Transmitted variance and its unbiased estimate: limits and scaling

1. Model

Linewidth: y = g(x) + z′(c + D′x) + ε, with p coded controls x, q coded noise factors z, and a p×q matrix D; a prime means transpose. In production the zⱼ are independent, with mean 0 and variance s². The error ε is normal, independent of z, with mean 0 and variance σ². Put h = c + D′x. Cross terms average to zero, so

V = Var(y) = T + σ², with transmitted variance T = s²|h|².

Coding: a physical deviation with standard deviation τⱼ is divided by the span Δⱼ = τⱼ/s. If aⱼ is the linewidth change per unit deviation, hⱼ = aⱼΔⱼ. Hence T = Σ(aⱼτⱼ)², independent of the spans.

2. Estimate

Take g linear in x and N runs of a replicated full factorial, all xᵢ and zⱼ at ±1, with independent errors. The columns 1, xᵢ, zⱼ, xᵢzⱼ are orthogonal, each of squared length N. Least squares therefore gives a normal ĥ with mean h and covariance kσ²I, where k = (1 + |x|²)/N.

By Cochran's theorem the residual mean square is σ̂² = σ²U, independent of ĥ, where νU is chi-square with ν = N − (p+1)(q+1) > 0 degrees of freedom. U has mean 1 and variance 2/ν. Now

E|ĥ|² = |h|² + tr Cov(ĥ) = |h|² + qkσ².

The plug-in Tₚ = s²|ĥ|² is biased upward. Subtracting the estimated trace gives the unbiased estimates

T̂ = s²(|ĥ|² − qkσ̂²), V̂ = T̂ + σ̂².

3. Dimensionless groups

h and σ are lengths; T and V are squared lengths. Scaling by σ leaves, besides q and ν:

• ρ = T/σ², the process ratio;
• b = qks², the plug-in bias in units of σ²;
• their combination λ = qρ/b = |h|²/(kσ²), the signal strength.

For a fixed process and setting, λ ∝ N/s². Doubling all spans raises λ as much as quadrupling N, provided the model holds over the wider spans.

4. Process ratio ρ

The linewidth spread is √V = σ√(1 + ρ). Expansions below keep the first correction.

• ρ ≪ 1: √V ≈ σ(1 + ρ/2).
• ρ ≫ 1: √V ≈ √T [1 + 1/(2ρ)].

The contributions cross at ρ = 1. The plug-in Tₚ + σ̂² has relative bias b/(1 + ρ), which goes from b(1 − ρ) to (b/ρ)(1 − 1/ρ).

5. Signal strength λ

W = |ĥ|²/(kσ²) sums q independent squared normals of unit variance. One with mean m contributes mean m² + 1 and variance 4m² + 2. So W has mean λ + q and variance 4λ + 2q. For λ > 0,

Tₚ/T = W/λ, T̂/T = (W − qU)/λ.

The relative bias of Tₚ is q/λ: bias equals signal at λ = q. The relative standard deviation of T̂ is

r = √(4λ + A)/λ, A = 2q(1 + q/ν).

• λ ≪ A/4: r ≈ (√A/λ)(1 + 2λ/A).
• λ ≫ A/4: r ≈ (2/√λ)[1 + A/(8λ)].

The regimes cross at λ = A/4, and r = 1 at λ₁ = 2 + √(4 + A).

The two limits of r are drawn, to leading order, beside the full result for q = 2 and ν = 10. The fall of r slows from 1/λ to 1/√λ around λ = A/4 = 1.20, where the two asymptotes meet and the full curve lies a factor √2 above them. Below λ₁ = 4.97 the standard deviation of T̂ exceeds T itself.

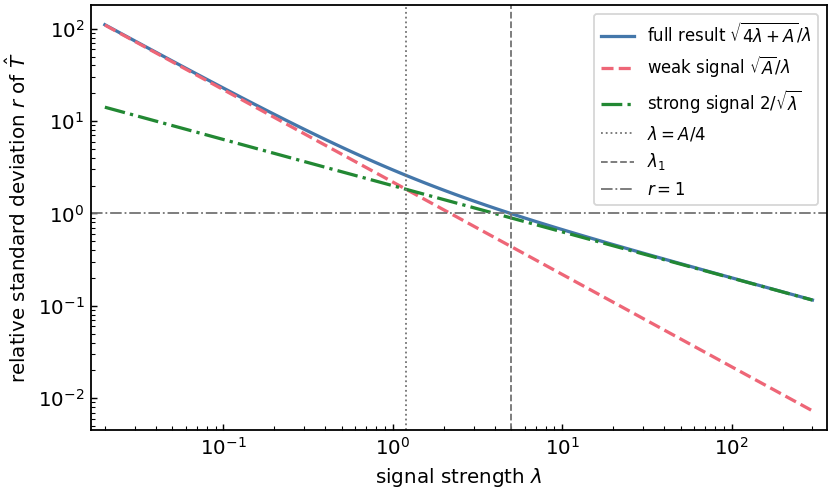

6. Degrees of freedom ν

Estimating σ² adds 2q²/ν to A, matching the slope term 2q at ν = q. In units of (s²kσ²)², the mean squared errors are 4λ + 2q + q² for Tₚ and 4λ + A for T̂. Their difference is q²(1 − 2/ν), so the correction lowers the error for ν > 2, whatever λ.

7. Negative estimates

V̂ = s²|ĥ|² + (1 − b)σ̂² is nonnegative for b ≤ 1, but T̂ < 0 whenever W < qU.

Take q = 2. The noncentral chi-square W is a mixture of chi-squares with 2 + 2j degrees of freedom, j being Poisson with mean λ/2. Given U, the terms j = 0 and 1 fall below 2U with probabilities 1 − exp(−U) and 1 − (1 + U)exp(−U). Averaging with E exp(−tU) = (1 + 2t/ν)^(−ν/2) and its t-derivative gives, for small λ,

P(T̂ < 0) ≈ P₀ − (λ/2)(1 + 2/ν)^(−ν/2−1),
P₀ = 1 − (1 + 2/ν)^(−ν/2).

For large ν, P₀ ≈ 1 − (1 + 1/ν)exp(−1).

8. Control setting

With one control, h = c + dx for a vector d ≠ 0, and T is least at x* = −c·d/|d|². The bias grows as 1 + x², so the expected plug-in surface has its minimum nearer the centre:

xₚ = x*/(1 + η), η = qσ²/(N|d|²).

• η ≪ 1: xₚ ≈ x*(1 − η).
• η ≫ 1: xₚ ≈ (x*/η)(1 − 1/η).

At the crossover η = 1, xₚ = x*/2.

9. Numbers

Model process, x being coded dose. Assumed parameters:

• resist thickness: τ₁ = 4 nm, a₁ = (0.25 − 0.3x) nm/nm;
• focus drift: τ₂ = 20 nm, a₂ = (0.025 − 0.02x) nm/nm;
• residual: σ = 1 nm.

Choose N = 16 and s = 0.5. Then the spans are 8.0 and 40 nm, ν = 10, A/4 = 1.20 and λ₁ = 4.97. The optimum is x* = 0.875, while η = 0.0195 gives xₚ = 0.858.

x | T (nm²) | bias (nm²) | λ | r
−1 | 5.65 | 0.0625 | 181 | 0.149
0 | 1.25 | 0.0312 | 80 | 0.225
1/2 | 0.250 | 0.0391 | 12.8 | 0.585
x* | 0.0250 | 0.0552 | 0.906 | 3.20

The model passes from ρ > 1 and λ > λ₁ at the centre to ρ < 1 and λ < A/4 at x*. There the plug-in overstates T by 221% but V by 5.4%, and the Poisson mixture gives P(T̂ < 0) = 0.46. Reaching r = 1 at x* with the same N requires spans wider by the factor √(λ₁/λ) = 2.34.